Why do the Feynman and Coulomb gauges give the same one-photon exchange, and where does locality of the potential enter?

I am calculating the one-photon exchange for the 1s2s state of Fe²⁴⁺ in the Furry picture, with Dirac-Coulomb orbitals. The interaction I(ω) is a different operator in the two gauges, yet its matrix elements are supposed to agree. The argument I was given is (ε_a − ε_c)⟨a|f|c⟩ = ⟨a|[H, f]|c⟩, but that holds for eigenstates of any Hamiltonian. Why must the potential be local? Can the equality be proved in a second way, and what is left over if the potential is non-local?

Answer

Locality is what turns [H, f] into the current operator contracted with ∇f. Route 1 below uses this operator identity. Route 2 works with photon partial waves and the radial Dirac equations instead.

Conventions

Set ħ and the speed of light to 1. Let α be the fine-structure constant, m the electron mass, and v the vector of Dirac alpha matrices, with the Pauli matrices σ in the off-diagonal blocks. The orbitals a, b, c, d are normalised bound eigenstates of

H = v·p + βm + V,

where V is a real function of position. Write ω_ac = ε_a − ε_c. In ⟨ab|I(ω)|cd⟩, electron 1 goes from c to a and electron 2 from d to b. The element is on shell when

ω = ω_ac = −ω_bd.   (1)

The photon propagators define I(ω) = ∫d³k/(2π)³ exp[ik·(r₁ − r₂)] Ĩ, with

Ĩ_F = 4πα (1 − v₁·v₂)/(k² − ω² − i0),

Ĩ_C = 4πα/k² − 4πα [v₁·v₂ − (v₁·k)(v₂·k)/k²]/(k² − ω² − i0).

Subtraction removes v₁·v₂:

Ĩ_C − Ĩ_F = 4πα [(v₁·k)(v₂·k) − ω²]/[k²(k² − ω² − i0)].   (2)

The claim is that Δ = ⟨ab|I_C − I_F|cd⟩ vanishes on shell.

Route 1: commutators in coordinate space

The Fourier transform of 4π/(k² − ω² − i0) is exp(i|ω|r₁₂)/r₁₂, and that of 4π/k² is 1/r₁₂. By partial fractions, 4π/[k²(k² − ω² − i0)] therefore transforms to

g = [exp(i|ω|r₁₂) − 1]/(ω²r₁₂).

Acting on the plane wave, ∇₁ gives ik and ∇₂ gives −ik, so (2) becomes

Δ = α⟨ab| (v₁·∇₁)(v₂·∇₂)g − ω²g |cd⟩,   (3)

with the derivatives acting on g alone. As ω → 0, g − i/|ω| tends to −r₁₂/2 and ω²g tends to zero. A constant drops out of derivatives and commutators, so at ω = 0 read −r₁₂/2 for g.

Any function of position f commutes with βm and with the local V. Hence

[H, f] = −i v·∇f.   (4)

Combined with your relation, this is current conservation: ⟨a|v·∇f|c⟩ = iω_ac⟨a|f|c⟩.

Apply (4) once for each electron. The two factors −i give

(v₁·∇₁)(v₂·∇₂)g = −[H₁, [H₂, g]].

Between eigenstates, the commutator with H₁ becomes a factor ω_ac and that with H₂ a factor ω_bd. Thus

Δ = −α(ω_ac ω_bd + ω²)⟨ab|g|cd⟩.   (5)

Condition (1) gives ω_ac ω_bd = −ω², so Δ = 0.

Route 2: partial waves and the radial equations

Now take V to be central, and stay in momentum space. Define

ρ_ac(k) = ⟨a|exp(ik·r)|c⟩,   B_ac(k) = ⟨a|i v·k exp(ik·r)|c⟩.

Equation (2) then reads

Δ = 4πα ∫d³k/(2π)³ [B_ac(k)B_bd(−k) − ω²ρ_ac(k)ρ_bd(−k)]/[k²(k² − ω² − i0)].   (6)

The plane wave is a sum of terms f = F(r)Y(n), where n is the radial unit vector, F = j_ℓ(kr) is a spherical Bessel function and Y is a spherical harmonic of order ℓ. Each term contributes ⟨a|f|c⟩ to ρ_ac and ⟨a|v·∇f|c⟩ to B_ac, with the same coefficient.

Give each orbital the upper component PΩ_κ/r and the lower component iQΩ_−κ/r, with P and Q real. The spherical spinors obey (σ·n)Ω_κ = −Ω_−κ and KΩ_κ = κΩ_κ, where K = −1 − σ·L. Abbreviate

R = P_aP_c + Q_aQ_c,
W = P_aQ_c − Q_aP_c,
S = P_aQ_c + Q_aP_c,
δ = κ_a − κ_c.

Since (σ·n)² = 1, the angular factor A = ⟨κ_a|Y|κ_c⟩ equals ⟨−κ_a|Y|−κ_c⟩. By the triangle rule it is non-zero for finitely many ℓ. The charge term is

⟨a|f|c⟩ = A∫FR dr.

For the current term, the identity σ·∇ = (σ·n)(∂/∂r − σ·L/r) gives

σ·∇f = (σ·n)(F′Y + (F/r)[K, Y]).

Let σ·n act to the left. The block joining the upper component of a to the lower component of c contributes −iA P_aQ_c(F′ − δF/r) to the radial integrand. The other block contributes +iA Q_aP_c(F′ + δF/r). Together,

⟨a|v·∇f|c⟩ = −iA∫(F′W − δFS/r) dr.   (7)

The radial Dirac equations are

P′ = −κP/r + (ε − V + m)Q,
Q′ = κQ/r − (ε − V − m)P.

Insert them into W′ = P_a′Q_c + P_aQ_c′ − Q_a′P_c − Q_aP_c′. The mass and the potential cancel at each r, leaving

W′ + δS/r = ω_ac R.   (8)

Integrate the first term of (7) by parts, with FW vanishing at both ends. By (8), the result is iω_ac A∫FR dr. Summing the partial waves gives B_ac = iω_ac ρ_ac, and likewise B_bd = iω_bd ρ_bd. The numerator in (6) is therefore

−(ω_ac ω_bd + ω²)ρ_ac(k)ρ_bd(−k).

On shell it vanishes at every k, so again Δ = 0.

The 1s2s state of Fe²⁴⁺

Take a fixed point nucleus, V = −Zα/r with Z = 26. All determinants with one 1s and one 2s electron have the same unperturbed energy. Every element between them is on shell, so the first-order shifts of both the J = 0 and the J = 1 level are the same in the two gauges.

For numbers, take a = 2s and b = 1s, both with spin up. The shift is ⟨ab|I(0)|ab⟩ − ⟨ab|I(ω)|ba⟩ with ω = ε_a − ε_b. Put

x = mZαr,   γ = √(1 − (Zα)²),   N = √(2 + 2γ),   t = 2x/[N(N − 1)].

Both orbitals have κ = −1. For 1s, ε = mγ and

P = C₁√(1 + γ) x^γ exp(−x),
Q = −C₁√(1 − γ) x^γ exp(−x).

For 2s, ε = mN/2 and

P = C₂√(1 + N/2) x^γ (N − t) exp(−x/N),
Q = −C₂√(1 − N/2) x^γ (N + 2 − t) exp(−x/N).

The constants follow from ∫(P² + Q²) dr = 1. The exchanged energy is ω = 6.956 keV.

Split v₁·v₂ into its longitudinal part (v₁·k)(v₂·k)/k² and a transverse remainder. The transverse part is common to both gauges, so the Feynman scalar and longitudinal parts must add up to the instantaneous Coulomb part. In the direct term W = 0, so the longitudinal part vanishes, and at ω = 0 the scalar kernel is the Coulomb kernel.

In the exchange term Ω_−1 has no angular dependence, which selects ℓ = 0. With R and W formed from the pair (2s, 1s), define

ρ(k) = ∫R j₀(kr) dr,   η(k) = ∫W j₁(kr) dr.

Equation (7) gives B_ab = ikη and B_ba = −ikη. The three parts, integrated over k from 0 to ∞, are

E_scalar = (2α/π)∫k²ρ² dk/(k² − ω² − i0),
E_long = −(2α/π)∫k²η² dk/(k² − ω² − i0),
E_inst = (2α/π)∫ρ² dk.

The real parts of the first two are principal values. Their pole gives the imaginary parts αωρ(ω)² and −αωη(ω)². Evaluating each part separately:

• E_scalar: real part 16.1799 eV, imaginary part 0.320 meV
• E_long: real part -0.0852 eV, imaginary part −0.320 meV
• E_scalar + E_long: 16.0947 eV, real
• E_inst: 16.0947 eV, real

The last two agree because (8) implies kη = ωρ, which cancels the photon denominator in the sum.

A non-local potential

Let the orbitals and energies now belong to H + U, with U a Hermitian one-electron operator. Equation (3) still holds, but (4) must be used in the form

−i v·∇f = [H + U, f] − [U, f].

Insert this for each electron. The term containing H + U twice cancels −ω²g on shell, as before. Operators of different electrons commute, so each mixed term yields one energy difference. With (1), what remains is

Δ = α⟨ab| ω[U₂, g] − ω[U₁, g] − [U₁, [U₂, g]] |cd⟩.   (9)

This vanishes if U commutes with functions of position.

As a model, let U be u times the projector on the 2s level, with an assumed u = 100 eV. The orbitals are unchanged, while the on-shell frequency becomes ω̄ = ω + u. In the exchange element, the commutator with U₁ gives a factor u and that with U₂ a factor −u. Equation (9) becomes

Δ = (u² − 2ω̄u)(2α/π)∫ρ² dk/(k² − ω̄² − i0).

Its real part in this model is −2.47 meV. With this U, the same orbitals thus give gauge-dependent exchange.

The Coulomb-gauge E_inst is compared below with the real part of the Feynman-gauge E_scalar + E_long, taken at the frequency ω̄ = ω + u, as u varies with Z = 26 and the orbitals held fixed. The two cross at u = 0, where the potential is local and the longitudinal part exactly removes the excess of the scalar part, which is also shown alone. Elsewhere in the plotted range E_inst stays at 16.0947 eV while the Feynman sum rises with u, and the Coulomb value minus the Feynman value is the real part of Δ.

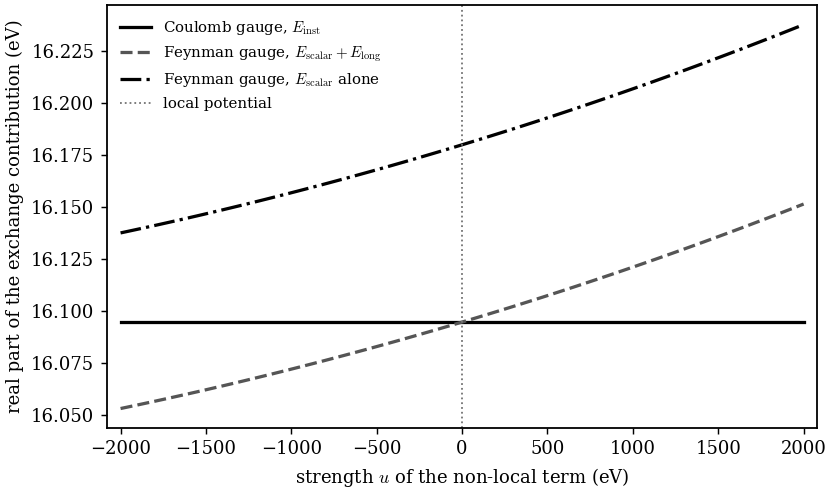

What each route assumes

Both routes use the propagators leading to (2) and the on-shell condition (1). If ω = ω_ac but the two-electron energies differ, (5) leaves

Δ = −αω_ac(ε_a + ε_b − ε_c − ε_d)⟨ab|g|cd⟩.

Route 1 assumes that the two orbitals on each electron line are eigenstates of one Hamiltonian whose potential commutes with functions of position. It needs no spherical symmetry. Moving H onto the bra is an integration by parts, so the surface terms must vanish. For the 1s and 2s Coulomb orbitals with Zα < 1, they are proportional to W, which vanishes at least as fast as r^(2γ+1) at the nucleus and decays exponentially at infinity.

Route 2 assumes a central potential, so that the orbitals separate, and requires FW to vanish at both ends, which holds for these orbitals by the same estimates. In return it shows the cancellation for each k and each partial wave. Locality enters when V multiplies P and Q at the same r and drops out of W′. The potential must also be the same for both orbitals: with different local potentials V_a and V_c, the right side of (8) becomes (ω_ac − V_a + V_c)R, and B_ac − iω_ac ρ_ac equals −i⟨a|(V_a − V_c)exp(ik·r)|c⟩ instead of zero.